\section*{The group $Sp(4l+2)$ and the seniority classification of $l^N$}

\textbf{Problem.} Consider $N$ electrons in one shell of orbital angular momentum $l$. (a) Find the double tensors that generate $Sp(4l+2)$ and count them. (b) Construct the quasispin and define the seniority $v$. (c) Reduce the representation $[1^N]$ of $U(4l+2)$ under $Sp(4l+2)$. (d) Find the Casimir eigenvalue and the mean interaction energy of the states of given seniority. (e) Apply the results to the configuration $3d^4$ of Mn$^{3+}$.

\subsection*{Premises and conventions}

All electrons of the shell share one radial function and have spin $s=1/2$ and integer $l$. Angular momenta are in units of $\hbar$, and Clebsch--Gordan coefficients are real, with Condon--Shortley phases. Put $\Omega=2l+1$. The shell has $2\Omega=4l+2$ spin-orbitals $\alpha=(m_s,m_l)$, whose operators obey
\begin{equation}
\{a_\alpha,a^\dagger_\beta\}=\delta_{\alpha\beta},\qquad \{a_\alpha,a_\beta\}=\{a^\dagger_\alpha,a^\dagger_\beta\}=0 .
\end{equation}
The empty shell is $|0\rangle$ and the number operator is $\hat N$. To each $2\Omega\times2\Omega$ matrix $X$ belongs a one-body operator $\hat X=\sum X_{\alpha\beta}a^\dagger_\alpha a_\beta$. The anticommutation rules give
\begin{equation}\label{one}
[\hat X,a^\dagger_\gamma]=\sum_\alpha X_{\alpha\gamma}a^\dagger_\alpha,\qquad [\hat X,\hat Y]=\widehat{[X,Y]} .
\end{equation}
The operators $\hat X$ with anti-Hermitian $X$ therefore generate $U(2\Omega)$. The $N$-electron space $\mathcal H_N$, of dimension $\binom{2\Omega}{N}$, carries the antisymmetric representation $[1^N]$ of this group. A binomial coefficient with negative lower index is zero.

We use the theory of angular momentum and three theorems on finite-dimensional representations of a compact connected Lie group: complete reducibility, the theorem of the highest weight, and Schur's lemma.

\subsection*{(a) The generators}

\textbf{Step 1. The antisymmetric form.} Write $\bar\alpha=(-m_s,-m_l)$ and define
\begin{equation}
J_{\alpha\beta}=\eta_\alpha\,\delta_{\beta\bar\alpha},\qquad \eta_\alpha=(-1)^{s+l-m_s-m_l}.
\end{equation}
Since $\eta_\alpha\eta_{\bar\alpha}=(-1)^{2s+2l}=-1$, the real matrix $J$ satisfies
\begin{equation}\label{J}
J^T=-J,\qquad JJ^T=1,\qquad J^2=-1 .
\end{equation}
The group $Sp(2\Omega)$ consists of the unitary matrices $U$ with $UJU^T=J$. Inserting $U=e^{tX}$ and differentiating at $t=0$ gives the condition
\begin{equation}\label{sp}
XJ+JX^T=0 .
\end{equation}
If $X$ and $Y$ satisfy it, then
\begin{equation}
[X,Y]J=J\,(X^TY^T-Y^TX^T)=-J\,[X,Y]^T ,
\end{equation}
so the solutions form a Lie algebra. A solution has $X^T=JXJ$, whence $X^TJ+JX=0$, and $X^T$ is a solution too. So is $X^*$, because $J$ is real, and hence so is $X^\dagger$. The complex solutions are thus the complex combinations of the anti-Hermitian ones, which generate $Sp(2\Omega)$.

\textbf{Step 2. The double tensors.} For $\alpha=(m_s,m_l)$ and $\beta=(m_s',m_l')$ define
\begin{equation}
C^{\kappa k\pi q}_{\alpha\beta}=\langle s\,m_s\,s\,m_s'|\kappa\pi\rangle\,\langle l\,m_l\,l\,m_l'|kq\rangle ,
\end{equation}
with $\kappa=0,1$ and $k=0,\dots,2l$. By the orthogonality of the Clebsch--Gordan coefficients these $4\Omega^2$ matrices are an orthonormal basis of all $2\Omega\times2\Omega$ matrices. From $\langle j\,m\,j\,{-m}|00\rangle=(-1)^{j-m}/\sqrt{2j+1}$ we have $J=\sqrt{2\Omega}\,C^{0000}$. Every spin or orbital rotation matrix $D$ therefore obeys $DJD^T=J$, or equivalently $JD^\dagger=D^TJ$. The last relation says that
\begin{equation}
\tilde a_\beta=\sum_\gamma J_{\beta\gamma}a_\gamma=\eta_\beta\,a_{\bar\beta}
\end{equation}
transforms under rotations like $a^\dagger_\beta$. The two can then be coupled to a double tensor of spin rank $\kappa$ and orbital rank $k$:
\begin{equation}\label{W}
W^{(\kappa k)}_{\pi q}=\sum_{\alpha\beta}C^{\kappa k\pi q}_{\alpha\beta}\,a^\dagger_\alpha\tilde a_\beta=\hat w,\qquad w=C^{\kappa k\pi q}J .
\end{equation}

\textbf{Step 3. Selection of the ranks.} Any matrix can be written uniquely as $X=CJ$. By Eq.~\eqref{J},
\begin{equation}\label{sym}
XJ+JX^T=CJ^2+JJ^TC^T=C^T-C ,
\end{equation}
so Eq.~\eqref{sp} is equivalent to the symmetry of $C$. Exchanging the two coupled angular momenta in each Clebsch--Gordan coefficient gives
\begin{equation}
\big(C^{\kappa k\pi q}\big)^T=(-1)^{2s-\kappa}(-1)^{2l-k}\,C^{\kappa k\pi q}=(-1)^{\kappa+k+1}\,C^{\kappa k\pi q}.
\end{equation}
The basis matrices with $\kappa+k$ odd are symmetric, and those with $\kappa+k$ even are antisymmetric. The former consequently span the symmetric matrices, and \emph{the $W^{(\kappa k)}$ with $\kappa+k$ odd generate $Sp(4l+2)$}.

\textbf{Step 4. The count.} A double tensor has $(2\kappa+1)(2k+1)$ components. For $\kappa=0$ take $k=2j-1$, and for $\kappa=1$ take $k=2j$. The number of generators is
\begin{equation}\label{count}
\begin{aligned}
\sum_{j=1}^{l}(4j-1)+3\sum_{j=0}^{l}(4j+1)&=l(2l+1)+3(l+1)(2l+1)\\
&=(2l+1)(4l+3).
\end{aligned}
\end{equation}
This equals $\Omega(2\Omega+1)$, the number of independent elements of a symmetric matrix of order $2\Omega$. By the Wigner--Eckart theorem the total spin $\mathbf S$ is proportional to $W^{(10)}$ and the total orbital angular momentum $\mathbf L$ to $W^{(01)}$. Both are among the generators, so each representation of $Sp(4l+2)$ in $\mathcal H_N$ consists of complete $LS$ terms.

\subsection*{(b) Quasispin and seniority}

\textbf{Step 5. The pair operator.} Number the orbital projections by $i=l+1-m=1,\dots,\Omega$ and put
\begin{equation}
b^\dagger_i=a^\dagger_{1/2,\,m},\qquad c^\dagger_i=(-1)^{l-m}a^\dagger_{-1/2,\,-m},\qquad p^\dagger_i=b^\dagger_ic^\dagger_i .
\end{equation}
Define
\begin{equation}
Q_+=\frac12\sum_{\alpha\beta}J_{\alpha\beta}a^\dagger_\alpha a^\dagger_\beta=\sum_{i=1}^{\Omega}p^\dagger_i,\qquad Q_-=Q_+^\dagger,\qquad Q_0=\frac{\hat N-\Omega}{2}.
\end{equation}
Since $J$ is proportional to $C^{0000}$, the operator $Q_+$ creates a pair coupled to ${}^1S$. Pair operators with different indices commute, and $[p^\dagger_i,p_i]=b^\dagger_ib_i+c^\dagger_ic_i-1$. Summing over $i$, and noting that $Q_\pm$ changes the electron number by $\pm2$, we obtain
\begin{equation}\label{su2}
[Q_+,Q_-]=\hat N-\Omega=2Q_0,\qquad [Q_0,Q_\pm]=\pm Q_\pm .
\end{equation}
These are the commutation rules of an angular momentum, the quasispin $\mathbf Q$. We denote the eigenvalues of $\mathbf Q^2$ by $Q(Q+1)$.

\textbf{Step 6. The two algebras commute.} Applying Eq.~\eqref{one} to each creation operator in $Q_+$ gives
\begin{equation}
[\hat X,Q_+]=\frac12\sum_{\alpha\beta}\big(XJ+JX^T\big)_{\alpha\beta}\,a^\dagger_\alpha a^\dagger_\beta ,
\end{equation}
which vanishes for every symplectic generator. The adjoint of a generator is again a generator, so $[\hat X,Q_-]=0$ as well. Finally $[\hat X,Q_0]=0$, because $\hat X$ conserves the electron number. Thus $Sp(2\Omega)$ commutes with all three components of $\mathbf Q$.

\textbf{Step 7. The ladders.} Let $\mathcal P_v$ be the space of $v$-electron states $\psi$ with $Q_-\psi=0$. These states, and the nonzero states $Q_+^n\psi$ made from them by adding $n$ pairs, are said to have seniority $v$. Equation~\eqref{su2} gives $\|Q_+\psi\|^2=(\Omega-v)\|\psi\|^2$, so a nonzero $\psi$ requires $v\le\Omega$. Such a $\psi$ is the lowest member of a quasispin multiplet, with $Q_0=-Q$. Therefore
\begin{equation}\label{Q}
Q=\frac{\Omega-v}{2}=\frac{2l+1-v}{2}.
\end{equation}
Move $Q_-$ through the $n$ factors of $Q_+^n$. Each commutator $[Q_-,Q_+]=\Omega-\hat N$ acts on a state of $v+2t$ electrons, with $t=0,\dots,n-1$, so
\begin{equation}\label{ladder}
Q_-Q_+^n\psi=\sum_{t=0}^{n-1}(\Omega-v-2t)\,Q_+^{n-1}\psi=n(\Omega-v-n+1)\,Q_+^{n-1}\psi .
\end{equation}
It follows that $\|Q_+^n\psi\|^2=n(\Omega-v-n+1)\|Q_+^{n-1}\psi\|^2$. Hence $Q_+^n$ is one-to-one on $\mathcal P_v$ for $0\le n\le\Omega-v$ and annihilates it for larger $n$. With $N=v+2n$, Eq.~\eqref{ladder} also gives the eigenvalue of $Q_+Q_-$ on the states of seniority $v$ in $\mathcal H_N$:
\begin{equation}\label{pair}
P(N,v)=\tfrac14\,(N-v)(2\Omega+2-N-v).
\end{equation}

\textbf{Step 8. The dimensions.} The space of all states of the shell is an orthogonal sum of quasispin multiplets, each generated from its lowest member. The limits $0\le n\le\Omega-v$ mean $v\le N$ and $v\le2\Omega-N$. Thus
\begin{equation}\label{split}
\mathcal H_N=\bigoplus_v Q_+^{(N-v)/2}\,\mathcal P_v,\qquad v=v_{\max},\,v_{\max}-2,\dots,1\text{ or }0,
\end{equation}
where $v_{\max}=\min(N,2\Omega-N)$. Let $d_v=\dim\mathcal P_v$. For $N=v\le\Omega$, Eq.~\eqref{split} gives $\binom{2\Omega}{v}=d_v+d_{v-2}+\cdots$. Subtracting the same relation for $v-2$ electrons leaves
\begin{equation}\label{dim}
d_v=\binom{4l+2}{v}-\binom{4l+2}{v-2}.
\end{equation}

\subsection*{(c) The branching rule}

By Step 6 each summand in Eq.~\eqref{split} is invariant under $Sp(2\Omega)$ and carries the same representation as $\mathcal P_v$. It remains to prove that this representation is irreducible and to identify it.

\textbf{Step 9. Weights.} In the basis $b_1,\dots,b_\Omega,c_1,\dots,c_\Omega$ the form $J$ and the solutions of Eq.~\eqref{sp} have the block structure
\begin{equation}
J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad X=\begin{pmatrix}A&B\\B'&-A^T\end{pmatrix},
\end{equation}
with $A$ arbitrary and $B$, $B'$ symmetric. The generators are therefore spanned by
\begin{equation}
A_{ij}=b^\dagger_ib_j-c^\dagger_jc_i,\qquad B_{ij}=b^\dagger_ic_j+b^\dagger_jc_i,\qquad B^\dagger_{ij}.
\end{equation}
The commuting operators $A_{ii}=b^\dagger_ib_i-c^\dagger_ic_i$ span a Cartan subalgebra, and their eigenvalues $\lambda_i$ form the weight of a state. As raising operators choose the $A_{ij}$ with $i<j$ and all the $B_{ij}$. By the theorem of the highest weight, each irreducible component contains one vector, up to a factor, that all raising operators annihilate. Its weight labels the representation and satisfies $\lambda_1\ge\dots\ge\lambda_\Omega\ge0$.

Occupation numbers are 0 or 1, so each $\lambda_i$ is $1$, $0$ or $-1$. A highest weight must then consist of $r$ ones followed by $\Omega-r$ zeros. We call this representation $\langle1^r\rangle$, and write $\langle0\rangle$ for $r=0$.

\textbf{Step 10. The highest-weight vectors.} In a state of this weight, $b_i$ is occupied and $c_i$ is empty for $i\le r$, while each pair with $i>r$ is either empty or full. In $\mathcal H_N$ the general state of this kind is
\begin{equation}
\Psi=\sum_T f(T)\prod_{t\in T}p^\dagger_t\;\phi_r,\qquad \phi_r=b^\dagger_1\cdots b^\dagger_r|0\rangle ,
\end{equation}
where $T$ runs over the subsets of $\{r+1,\dots,\Omega\}$ with $n=(N-r)/2$ elements. For $r<i<j$ we have $A_{ij}\phi_r=0$ and
\begin{equation}
[A_{ij},p^\dagger_j]=b^\dagger_ic^\dagger_j,\qquad [A_{ij},p^\dagger_i]=-b^\dagger_ic^\dagger_j ,
\end{equation}
while $A_{ij}$ commutes with the other $p^\dagger_t$. A set containing neither $i$ nor $j$ contributes nothing to $A_{ij}\Psi$. A set containing both contributes nothing either, because a creation operator then occurs twice. Hence
\begin{equation}
A_{ij}\Psi=\sum_{T'}\big[f(T'\cup\{j\})-f(T'\cup\{i\})\big]\,b^\dagger_ic^\dagger_j\prod_{t\in T'}p^\dagger_t\;\phi_r ,
\end{equation}
where $T'$ has $n-1$ elements and contains neither $i$ nor $j$. The determinants on the right are linearly independent. The condition $A_{ij}\Psi=0$ thus makes $f$ invariant under the replacement of one element of $T$ by another. Any two sets of equal size are connected by such replacements, so $f$ is constant. Since $(p^\dagger_t)^2=0$, and $p^\dagger_t\phi_r=0$ for $t\le r$, this means
\begin{equation}\label{hw}
\Psi\propto Q_+^n\,\phi_r .
\end{equation}

Conversely, $\phi_r$ is a highest-weight vector. It contains no $c$ electron, so $B_{ij}\phi_r=0$. For $i<j$ the operator $A_{ij}$ either finds $b_j$ empty or tries to fill the occupied $b_i$, so $A_{ij}\phi_r=0$. Moreover $Q_-\phi_r=0$, because $\phi_r$ contains no full pair.

\textbf{Step 11. Irreducibility.} A highest-weight vector in $\mathcal P_v$ has the form \eqref{hw} and is annihilated by $Q_-$. For $1\le n\le\Omega-r$, Eq.~\eqref{ladder} shows that $Q_-Q_+^n\phi_r\ne0$. Therefore $n=0$ and $r=v$. The space $\mathcal P_v$ contains the single highest-weight vector $\phi_v$, and by complete reducibility it is the irreducible representation $\langle1^v\rangle$. Equation~\eqref{split} becomes the branching rule
\begin{equation}\label{branch}
\boxed{[1^N]\to\langle1^N\rangle\oplus\langle1^{N-2}\rangle\oplus\dots\oplus\big(\langle1\rangle\text{ or }\langle0\rangle\big),\qquad N\le2l+1 .}
\end{equation}
Each $\langle1^v\rangle$ occurs once, has the dimension \eqref{dim}, and is paired with the quasispin $Q=(2l+1-v)/2$. For $N>2l+1$ the series starts at $v=4l+2-N$ instead.

Because $Q_+$ commutes with $\mathbf S$ and $\mathbf L$, adding pairs leaves $S$ and $L$ unchanged. The subtraction of Step 8 then holds term by term: \emph{the terms of $\langle1^v\rangle$ are those of $l^v$ with those of $l^{v-2}$ removed.}

\subsection*{(d) Casimir operator and mean energies}

\textbf{Step 12. The Casimir operator.} Define
\begin{equation}
G=\sum_{\kappa+k\ \mathrm{odd}}\ \sum_{\pi q}W^{(\kappa k)}_{\pi q}\,\big(W^{(\kappa k)}_{\pi q}\big)^\dagger .
\end{equation}
The matrices $C$ in this sum are an orthonormal basis of the symmetric matrices. Their completeness relation is $\sum C_{\alpha\beta}C_{\gamma\delta}=\frac12(\delta_{\alpha\gamma}\delta_{\beta\delta}+\delta_{\alpha\delta}\delta_{\beta\gamma})$. With Eq.~\eqref{W} and the notation $\tilde a^\dagger_\beta=(\tilde a_\beta)^\dagger$,
\begin{equation}
2G=\sum_{\alpha\beta}a^\dagger_\alpha\tilde a_\beta\tilde a^\dagger_\beta a_\alpha+\sum_{\alpha\beta}a^\dagger_\alpha\tilde a_\beta\tilde a^\dagger_\alpha a_\beta .
\end{equation}
In the first sum, $\sum_\beta\tilde a_\beta\tilde a^\dagger_\beta=2\Omega-\hat N$ acts after one electron has been removed, which gives $\hat N(2\Omega-\hat N+1)$. In the second, use $\tilde a_\beta\tilde a^\dagger_\alpha=\delta_{\alpha\beta}-\tilde a^\dagger_\alpha\tilde a_\beta$ together with $\sum a^\dagger_\alpha\tilde a^\dagger_\alpha=2Q_+$ and $\sum\tilde a_\beta a_\beta=2Q_-$. The result is $\hat N-4Q_+Q_-$. Thus
\begin{equation}
G=\tfrac12\hat N(2\Omega+2-\hat N)-2Q_+Q_-=\tfrac12\Omega(\Omega+2)-2\mathbf Q^2 ,
\end{equation}
where the second form follows from $\mathbf Q^2=Q_+Q_-+Q_0(Q_0-1)$. By Step 6, $G$ commutes with every generator, so it is a quadratic Casimir operator. Inserting Eq.~\eqref{Q} gives its eigenvalue on $\langle1^v\rangle$:
\begin{equation}\label{cas}
G_v=\tfrac12\,v\,(4l+4-v).
\end{equation}

\textbf{Step 13. The mean energy at fixed seniority.} Let $l\ge1$ and let $V$ be any two-body interaction within the shell. Define $\bar E(N,v)$ as the trace of $V$ over the states of seniority $v$ in $\mathcal H_N$, divided by $d_v$. Average $UVU^{-1}$ over $Sp(2\Omega)$ with the normalised invariant measure, and call the result $\bar V$. The trace over an invariant subspace is the same for each $UVU^{-1}$, so $\bar V$ and $V$ have the same means $\bar E(N,v)$.

The operator $\bar V$ is again a two-body operator, so its action on $\mathcal H_2$ determines it. It commutes with the group, and $[1^2]\to\langle1^2\rangle\oplus\langle0\rangle$. By Schur's lemma it is a constant on each of these two spaces, namely $\varepsilon_2=\bar E(2,2)$ and $\varepsilon_0=\bar E(2,0)$. The two-body operator $\hat N(\hat N-1)/2$ equals 1 on both spaces. The two-body operator $Q_+Q_-/\Omega$ equals 0 on the first and 1 on the second, by Eq.~\eqref{pair}. Therefore $\bar V=\varepsilon_2\hat N(\hat N-1)/2+(\varepsilon_0-\varepsilon_2)Q_+Q_-/\Omega$, and
\begin{equation}\label{mean}
\bar E(N,v)=\frac{N(N-1)}{2}\,\varepsilon_2+\frac{P(N,v)}{\Omega}\,(\varepsilon_0-\varepsilon_2).
\end{equation}
The derivation does not require $V$ itself to conserve seniority.

\subsection*{(e) Illustration: $3d^4$ of Mn$^{3+}$}

\textbf{Branching.} Take the single configuration $3d^4$ outside closed shells, so that $l=2$, $N=4$, $\Omega=5$ and $Q_0=-1/2$. The group is $Sp(10)$. Its generators are the components of $W^{(01)}$, $W^{(03)}$, $W^{(10)}$, $W^{(12)}$ and $W^{(14)}$, which number 55 by Eq.~\eqref{count}. Equations~\eqref{branch} and \eqref{dim} give
\begin{equation}
[1^4]\to\langle1^4\rangle\oplus\langle1^2\rangle\oplus\langle0\rangle,\qquad 210=165+44+1.
\end{equation}

\textbf{Terms.} Put $\chi_L=\sum_{M=-L}^{L}x^M$, and let $e_t$ be the sum of $x^{M_L}$ over the determinants of $t$ electrons with the same spin projection. Then $e_0=1$ and $e_1=\chi_2$. Two distinct values of $m_l$ add up to $\pm3$ and $\pm2$ once each, and to $\pm1$ and $0$ twice each, so $e_2=\chi_1+\chi_3$. Exchanging occupied and empty orbitals gives $e_3=e_2$ and $e_4=e_1$. The determinants with spin projection $M_S$ contribute $e_{N/2+M_S}\,e_{N/2-M_S}$. Subtracting the contribution of $M_S=S+1$ from that of $M_S=S$ isolates the terms of spin $S$, whose sum we call $Z_{N,S}$. With $\chi_L\chi_{L'}=\chi_{|L-L'|}+\dots+\chi_{L+L'}$,
\begin{equation}
\begin{aligned}
Z_{2,1}&=e_2=\chi_1+\chi_3,\\
Z_{2,0}&=e_1^2-e_2=\chi_0+\chi_2+\chi_4,\\
Z_{4,2}&=e_4=\chi_2,\\
Z_{4,1}&=e_3e_1-e_4=2\chi_1+\chi_2+2\chi_3+\chi_4+\chi_5,\\
Z_{4,0}&=e_2^2-e_3e_1=2\chi_0+2\chi_2+\chi_3+2\chi_4+\chi_6 .
\end{aligned}
\end{equation}
The subtraction rule of Step 11 and Eqs.~\eqref{Q}, \eqref{pair} and \eqref{cas} now yield the classification
\begin{equation}
\begin{array}{c|c|c|c|c|l}
v&Q&d_v&G_v&P(4,v)&\text{terms}\\ \hline
0&5/2&1&0&8&{}^1S\\
2&3/2&44&10&3&{}^3P,\,{}^3F;\ {}^1D,\,{}^1G\\
4&1/2&165&16&0&{}^5D;\ {}^3P,\,{}^3D,\,{}^3F,\,{}^3G,\,{}^3H;\ {}^1S,\,{}^1D,\,{}^1F,\,{}^1G,\,{}^1I
\end{array}
\end{equation}
In each row the degeneracies $(2S+1)(2L+1)$ add up to $d_v$. No term is repeated within a row, so seniority distinguishes the two occurrences of each of ${}^1S$, ${}^1D$, ${}^1G$, ${}^3P$ and ${}^3F$.

\textbf{Mean Coulomb energies.} Let $V$ be the Coulomb repulsion within the shell, taken to first order and without spin--orbit coupling. In terms of the Slater integrals $F^{(k)}$, the Slater--Racah formula for the terms of $l^2$ is
\begin{equation}
E_L=\sum_{k\ \mathrm{even}}f_k(L)\,F^{(k)},\qquad
f_k(L)=(-1)^L(2l+1)^2\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2\begin{Bmatrix}l&l&L\\l&l&k\end{Bmatrix}.
\end{equation}
For $l=2$ it gives $f_0=1$ and
\begin{equation}
\begin{array}{c|ccccc}
&{}^1S&{}^3P&{}^1D&{}^3F&{}^1G\\ \hline
7^2f_2&14&7&-3&-8&4\\
21^2f_4&126&-84&36&-9&1
\end{array}
\end{equation}
The ${}^1S$ column is $\varepsilon_0$. The mean of the other four columns, with the weights 9, 5, 21 and 9, is $\varepsilon_2$. Writing $\Sigma=F^{(2)}+F^{(4)}$, we find
\begin{equation}
\varepsilon_0=F^{(0)}+\tfrac27\,\Sigma,\qquad \varepsilon_2=F^{(0)}-\tfrac3{77}\,\Sigma,\qquad \varepsilon_0-\varepsilon_2=\tfrac{25}{77}\,\Sigma .
\end{equation}
The first term of Eq.~\eqref{mean} is the same for all three seniorities, so $F^{(0)}$ drops out of their separations. As a model of the ion, assume $F^{(2)}=10$ eV and $F^{(4)}=6$ eV. Then $\varepsilon_0-\varepsilon_2=5.19$ eV, and the mean energies of the seniority groups of this model are separated by
\begin{equation}
\begin{aligned}
\bar E(4,2)-\bar E(4,4)&=\tfrac35(\varepsilon_0-\varepsilon_2)=\tfrac{15}{77}\,\Sigma=3.12\ \text{eV},\\
\bar E(4,0)-\bar E(4,4)&=\tfrac85(\varepsilon_0-\varepsilon_2)=\tfrac{40}{77}\,\Sigma=8.31\ \text{eV}.
\end{aligned}
\end{equation}
The 165 states of $\langle1^4\rangle$, which have quasispin $1/2$ and include the quintet ${}^5D$, thus have the lowest mean energy of the three groups.

The seniority groups keep the same order and the same separations at every even $N$ of the $d$ shell at which they occur, with the highest seniority lowest. The figure shows the second term of Eq.~\eqref{mean}, $P(N,v)(\varepsilon_0-\varepsilon_2)/\Omega$, for $v=0$, $2$ and $4$, with $\Omega=5$ and $\varepsilon_0-\varepsilon_2=5.19$ eV held fixed. The curves treat $N$ as continuous and are cut off at zero; states exist only at the marked points $N=v,\,v+2,\dots,2\Omega-v$.

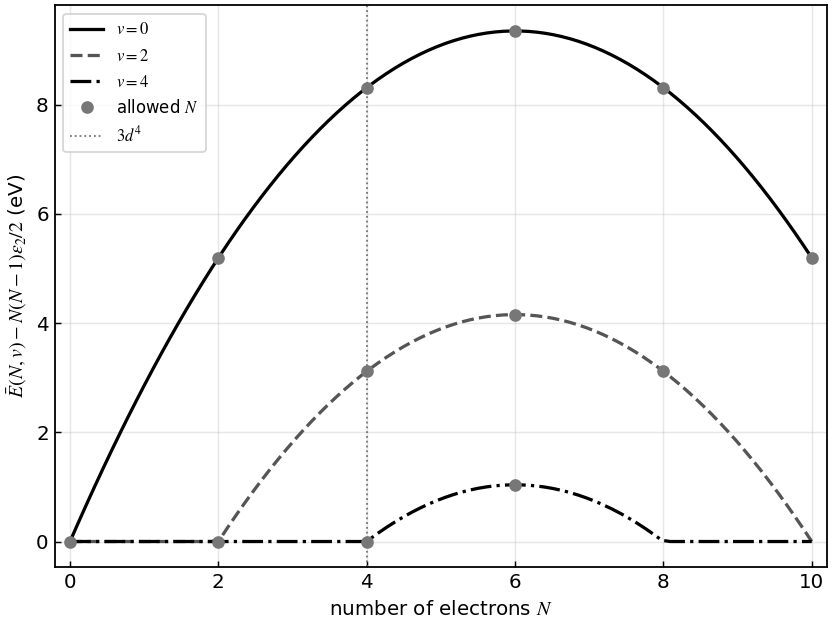

